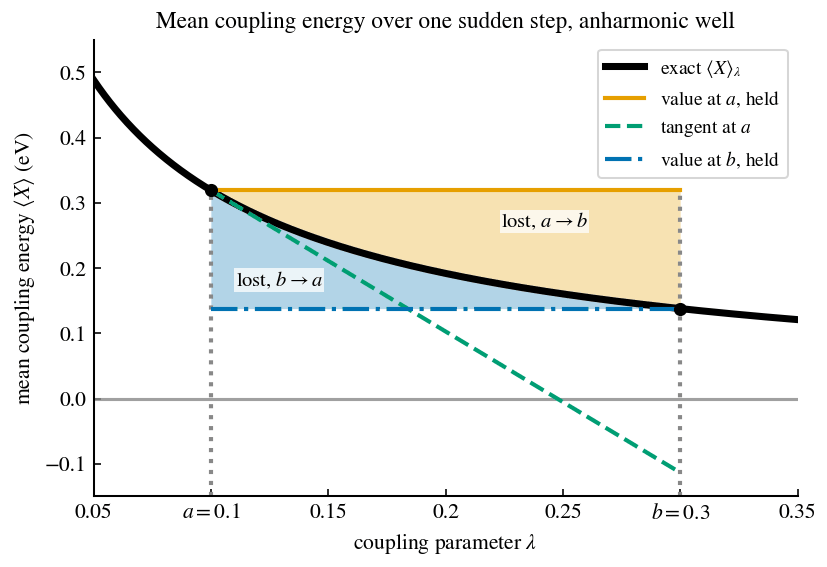

Model run: one classical coordinate $q$ at $kT=0.1$ eV, potential $U_0+\lambda X$, averages by numerical integration. The coupling takes the stiffness from 1 to 20 eV/Å$^2$ and adds a quartic term. One sudden step, $a=0.1$ to $b=0.3$, equilibrated before each switch.

**Black curve.** $\langle X\rangle_\lambda$ is the slope of the free energy, so the area under it from $a$ to $b$ is $\Delta F$.

**Orange line.** The coordinate has no time to move during the switch, so the mean work is $(b-a)\langle X\rangle_a$, a rectangle up to the orange line. What sticks out above the black curve is dissipated.

**Blue line.** Coming back, the switch returns only the rectangle under the blue line. The blue area is the loss on that leg. Together the two shaded areas fill a box, the round-trip loss: $0.2\times(0.32-0.14)\approx0.036$ eV.

**Green line.** The slope of $\langle X\rangle$ is $-\sigma^2/kT$, with $\sigma^2$ the variance of $X$. The triangle between orange and green is therefore the usual short-step loss, $\sigma_a^2(b-a)^2/2kT$. Green drops by about 0.43 eV across the step: $\tfrac12\times0.2\times0.43\approx0.043$ eV.

That is more than the whole box. The estimate for one leg exceeds the true cost of both.

The drawing shows it without areas. The triangle beats the box whenever green drops by more than twice the box height, which means it must cross the blue line before the middle of the step, $\lambda=0.2$. It does.

Why so early? My guess is plain stiffening: the well tightens during the step, the variance collapses, and green keeps using the variance at $a$. If so, a purely harmonic well should put the crossing in the same place. Drop the quartic term. Then $\langle X\rangle\propto1/k$ with $k=1+19\lambda$, and the tangent at $a$ reaches the level of $b$ after a fraction $1/r$ of the step, where $r=k_b/k_a$:

$$r=\frac{6.7}{2.9}=2.31,\qquad \lambda_\times=0.1+\frac{0.2}{2.31}=0.187.$$

Back to the green–blue crossing with a ruler: it agrees to within a few thousandths in $\lambda$. Stiffening carries nearly all of the effect here; the quartic term only nudges it.

The fraction $1/r$ also gives a rule I hadn't expected to be so simple. For a harmonic coordinate, the short-step estimate at the soft end overtakes the entire round-trip loss once the stiffness more than doubles in one step. So the ratio $k_b/k_a$ is what to check before trusting $\sigma_a^2$, and a step of 0.2 in $\lambda$ means little until I know where it starts.